Dear colleague,

When you drive a crystal with an oscillating stress and its strain lags behind by an angle φ, one relaxing internal variable is enough to fix the curve of tan φ against frequency. Below I derive that curve, its height and its width from stated premises, and then apply it to calcium-vacancy pairs in NaCl. The result to be reached is

tan φ = [Δ/√(1+Δ)] · ωτ/(1 + ω²τ²).

Here ω is the angular frequency of your drive, Δ the relaxation strength and τ a mean relaxation time. Both Δ and τ are defined on the way.

1. Premises and conventions

Let σ be a uniaxial tensile stress along a fixed axis and ε the tensile strain along the same axis, counted from the unstressed crystal in equilibrium. Both are small and uniform over the specimen at each instant, and the temperature T is constant during a measurement. M denotes a modulus and J a compliance. The index U means unrelaxed, the index R relaxed.

Premise A. The strain is the sum of an elastic part, which follows the stress at once, and an anelastic part ε_an:

ε = J_U σ + ε_an, with J_U > 0.   (1)

Premise B. Under a constant stress the anelastic part has the equilibrium value δJ σ, with δJ > 0.

Premise C. The anelastic part moves towards the equilibrium value belonging to the present stress, at a rate proportional to its distance from it:

dε_an/dt = (δJ σ − ε_an)/τ_σ.   (2)

The time τ_σ is positive and does not depend on σ.

After a long time at constant stress the strain is (J_U + δJ)σ. This defines the relaxed compliance and, with it, three further quantities:

J_R = J_U + δJ, M_U = 1/J_U, M_R = 1/J_R, Δ = δJ/J_U.   (3)

From (3) follows M_U/M_R = J_R/J_U = 1 + Δ. Since δJ is positive, M_U is larger than M_R.

2. The equation between stress and strain

The internal variable ε_an can be eliminated. Multiply the time derivative of (1) by τ_σ and add (1):

ε + τ_σ dε/dt = J_U σ + τ_σ J_U dσ/dt + (ε_an + τ_σ dε_an/dt).

By (2) the bracket equals δJ σ. With J_U + δJ = J_R this leaves

ε + τ_σ dε/dt = J_R σ + τ_σ J_U dσ/dt.

Multiply by M_R = 1/J_R and define a second time,

τ_ε = τ_σ J_U/J_R.   (4)

The result is the equation of the standard linear solid:

σ + τ_ε dσ/dt = M_R (ε + τ_σ dε/dt).   (5)

Equations (3) and (4) together give

τ_σ/τ_ε = M_U/M_R = 1 + Δ.   (6)

The indices name the quantity that is held constant, as two step experiments show.

First, apply a constant stress σ₀ at t = 0 to a crystal with ε_an = 0. Equation (2) then has the solution ε_an = δJ σ₀ [1 − exp(−t/τ_σ)]. The strain creeps from J_U σ₀ to J_R σ₀ with the time τ_σ.

Second, impose a constant strain ε₀ at t = 0. The rate in (2) is finite, so ε_an cannot jump, and (1) gives the initial stress M_U ε₀. For t > 0 the term dε/dt in (5) vanishes, which leaves τ_ε dσ/dt = M_R ε₀ − σ. The solution with that initial value is

σ = ε₀ [M_R + (M_U − M_R) exp(−t/τ_ε)].

The stress relaxes with the time τ_ε, which by (6) is shorter than τ_σ.

3. Periodic drive

Now let the stress be the real part of σ₀ exp(iωt), with ω > 0. Two strain histories that belong to the same stress differ by a solution of ε + τ_σ dε/dt = 0. This difference decays as exp(−t/τ_σ), so every initial state leads to the same periodic strain. I write that strain as the real part of ε₀ exp[i(ωt − φ)], with σ₀ and ε₀ positive. A positive φ then means that the strain lags.

The ratio of the complex stress to the complex strain is the complex modulus:

M* = (σ₀/ε₀) exp(iφ) = M₁ + iM₂, hence tan φ = M₂/M₁.   (7)

In (5) each time derivative becomes a factor iω, so that

M* = M_R (1 + iωτ_σ)/(1 + iωτ_ε).   (8)

Multiply numerator and denominator by 1 − iωτ_ε. The denominator becomes 1 + ω²τ_ε², and the numerator becomes

M_R [1 + ω²τ_σ τ_ε + iω(τ_σ − τ_ε)].   (9)

By (6), M_R τ_σ = M_U τ_ε. The real part of the numerator is therefore M_R + M_U ω²τ_ε², and its imaginary part is (M_U − M_R) ωτ_ε. Division by 1 + ω²τ_ε² gives the Debye equations for the modulus:

M₁ = M_R + (M_U − M_R) ω²τ_ε²/(1 + ω²τ_ε²),
M₂ = (M_U − M_R) ωτ_ε/(1 + ω²τ_ε²).   (10)

For ωτ_ε → 0 the real part tends to M_R, and for ωτ_ε → ∞ it tends to M_U. In both limits M₂ tends to zero.

The compliance follows from (1) and (2) in the same way. With a factor iω for the derivative, (2) gives ε_an = δJ σ/(1 + iωτ_σ). Hence

J* = 1/M* = J_U + δJ/(1 + iωτ_σ) = J₁ − iJ₂,

J₁ = J_U + δJ/(1 + ω²τ_σ²),
J₂ = δJ ωτ_σ/(1 + ω²τ_σ²).   (11)

The modulus thus carries the time at constant strain, and the compliance carries the time at constant stress.

4. The loss angle

In the ratio M₂/M₁ the common denominator cancels. From (9),

tan φ = ω(τ_σ − τ_ε)/(1 + ω²τ_σ τ_ε).   (12)

The product in the denominator suggests the geometric mean

τ = √(τ_σ τ_ε).   (13)

Divide the difference of the two times by τ and use (6):

(τ_σ − τ_ε)/τ = √(τ_σ/τ_ε) − √(τ_ε/τ_σ) = √(1+Δ) − 1/√(1+Δ) = Δ/√(1+Δ).

Inserted in (12), this gives the stated result:

tan φ = [Δ/√(1+Δ)] · ωτ/(1 + ω²τ²).   (14)

Since M₁ and M₂ are both positive, φ lies between 0 and π/2.

The sign has a direct meaning in terms of work. Shift the origin of time so that σ = σ₀ sin θ and ε = ε₀ sin(θ − φ), with θ = ωt. The work done on unit volume in one cycle is

∮ σ dε = σ₀ε₀ ∫ sin θ cos(θ − φ) dθ = π σ₀ε₀ sin φ,

where θ runs from 0 to 2π. The term with sin θ cos θ integrates to zero, and the term with sin² θ gives π sin φ. A lagging strain therefore takes up energy in every cycle.

5. Height and position of the peak

Set x = ωτ. For positive x,

x/(1 + x²) = 1/(x + 1/x).

The sum x + 1/x equals 2 + (√x − 1/√x)². Its smallest value is 2, reached at x = 1. The loss angle is therefore largest at ωτ = 1, where

(tan φ)_max = Δ/(2√(1+Δ)).   (15)

By the same argument M₂ is largest at ωτ_ε = 1 and J₂ at ωτ_σ = 1. Since τ_ε < τ < τ_σ, the peak of tan φ lies between the other two on the frequency axis.

You can invert (15) to obtain Δ from a measured height m. Put r = √(1+Δ), so that r − 1/r = 2m, or r² − 2mr − 1 = 0. The positive root is r = m + √(1+m²), and Δ = r² − 1 becomes

Δ = 2m² + 2m√(1+m²).   (16)

6. Width on the frequency axis

Put z = ln(ωτ). Then x + 1/x = 2 cosh z, and (14) takes the form

tan φ = (tan φ)_max / cosh z.   (17)

The peak is symmetric in the logarithm of the frequency. Half of the maximum is reached where cosh z = 2, that is, where x + 1/x = 4. This is the quadratic equation x² − 4x + 1 = 0, with the roots x = 2 ± √3. Their product is 1, so z = ± ln(2 + √3). The full width at half maximum is

W = 2 ln(2 + √3) = 2.634   (18)

in the natural logarithm of frequency. Division by ln 10 turns this into 1.144 decades. Neither Δ nor τ enters, so the width in log frequency is the same for every solid that obeys premises A to C.

The half-maximum condition x + 1/x = 4 does not contain Δ, and the plot shows what this means for tan φ from (14), drawn against ωτ for Δ = 1, 2 and 4. The peak grows with Δ and stays at ωτ = 1, while each curve falls to half of its own maximum at the same two marked values, ωτ = 2 ± √3.

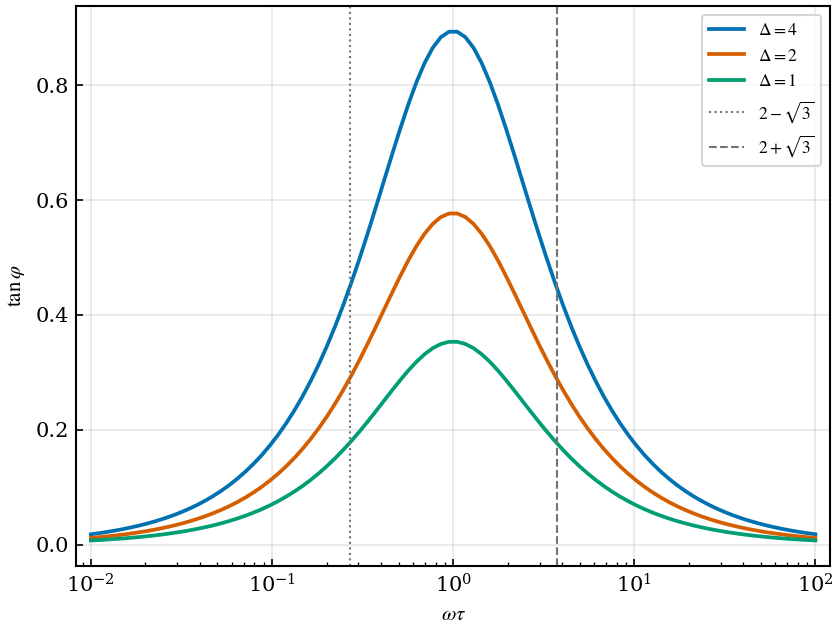

7. Width on the temperature axis

Now keep ω fixed and vary the temperature from one measurement to the next. Two further premises are needed.

Premise D. The mean time follows the Arrhenius law τ = τ₀ exp[H/(kT)], where k is the Boltzmann constant. The activation enthalpy H > 0 and the prefactor τ₀ do not depend on T.

Premise E. Δ does not depend on T over the peak.

By premise D,

z = ln(ωτ₀) + H/(kT),   (19)

which is a linear function of 1/T with slope H/k. By premise E the height factor in (17) is constant, so the half-maximum points remain at z = ± W/2. Dividing their distance W by the slope gives the full width in 1/T:

δ(1/T) = W k/H = 2.63 k/H.   (20)

Under these premises the width of one temperature sweep yields H.

8. Calcium-vacancy pairs in NaCl

For the illustration I keep premise A and use a model in which premises B and C follow, to first order in the stress, from jumps of a vacancy. A Ca²⁺ ion replaces a Na⁺ ion, and an empty Na⁺ site balances the extra charge. The Ca²⁺ ion stays fixed. The vacancy occupies one of the twelve nearest cation sites around it, and the pairs do not interact. In units of half the lattice constant a, these sites are (0, ±1, ±1), (±1, 0, ±1) and (±1, ±1, 0).

Apply the stress along [100]. Four positions, group A, lie in the plane through the Ca²⁺ ion perpendicular to the stress. The other eight form group B. Let p_A and p_B = 1 − p_A be the fractions of pairs in the two groups. Without stress all twelve positions are equivalent by cubic symmetry, so p_A = 1/3.

Let c be the number of pairs per cation site. Let λ_A and λ_B be the strains along [100] per unit of c if all pairs were in the one group or in the other, and put δλ = λ_A − λ_B. The anelastic strain is then

ε_an = c δλ (p_A − 1/3).   (21)

The rock-salt cell holds four cation sites, so the volume per site is v₀ = a³/4. In a crystal of volume V, one pair that turns from B to A changes the strain by δλ v₀/V. The load then does the work Vσ · δλ v₀/V = v₀σ δλ. Boltzmann's law, with four positions against eight, gives in equilibrium

p_A/p_B = ½ exp(s), with s = v₀σ δλ/(kT).   (22)

Hence p_A = 1/[1 + 2 exp(−s)], whose derivative at s = 0 is 2/9. For small s the equilibrium value is p_A = 1/3 + 2s/9. With (21) this is premise B, with

δJ = 2c v₀ (δλ)²/(9kT).   (23)

Next comes the rate. Let w be the rate, without stress, of a jump from one position to a particular nearest position of the twelve. From (0, 1, 1) the four nearest positions are (±1, 0, 1) and (±1, 1, 0), all in B. From (1, 0, 1) they are (0, ±1, 1) in A and (1, ±1, 0) in B. A pair therefore leaves A at the rate 4w and leaves B for A at the rate 2w.

A small stress changes these rates to 4w(1 + αs) and 2w(1 + βs). Detailed balance with (22) requires β − α = 1 to first order. Write p_A = 1/3 + q, where q is of first order in the stress, and drop products of small quantities:

dq/dt = −4w(αs/3 + q) + 2w(2βs/3 − q) = −6w(q − 2s/9).   (24)

Multiplication by c δλ turns (24) into equation (2), with

τ_σ = 1/(6w).   (25)

The remaining quantity is J_U. Under uniaxial stress along [100] the two transverse strains are equal, and each transverse stress vanishes: 0 = C₁₂ε + (C₁₁ + C₁₂)ε_t. Inserting ε_t in σ = C₁₁ε + 2C₁₂ε_t gives

M_U = 1/J_U = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂).   (26)

9. Numbers

The temperature is 300 K. The compiled values are a = 5.64 Å (Wikipedia listing), C₁₁ = 49.5 GPa and C₁₂ = 13.11 GPa (X. Wang et al. 2016). I assume that these elastic constants are the unrelaxed ones. Four more parameters of the model are assumed: c = 10⁻⁴, δλ = 0.5, and a jump rate w = w₀ exp[−H/(kT)] with w₀ = 10¹³ s⁻¹ and H = 0.7 eV.

Equation (26) gives M_U = 44.0 GPa, and (23) gives δJ = 6.02 × 10⁻⁵ GPa⁻¹. The relaxation strength is their product, Δ = 0.00265. By (15) the largest loss is tan φ = 0.00132.

The jump rate is w = 17.4 s⁻¹, so (25) gives τ_σ = 9.58 ms. From (6) and (13), τ = τ_σ/√(1+Δ). The peak then lies at the frequency 1/(2πτ) = 16.6 Hz. Its half-maximum points are at 4.46 Hz and 62.1 Hz, a distance of 1.144 decades.

For a temperature sweep, keep the drive at this peak frequency. Equation (23) contains a factor 1/T, so I impose premise E by holding Δ at its value for 300 K. Then τ has the same activation enthalpy H as 1/w, and (20) gives δ(1/T) = 3.24 × 10⁻⁴ K⁻¹. The half-maximum points lie at 286.1 K and 315.3 K, on either side of the peak at 300 K.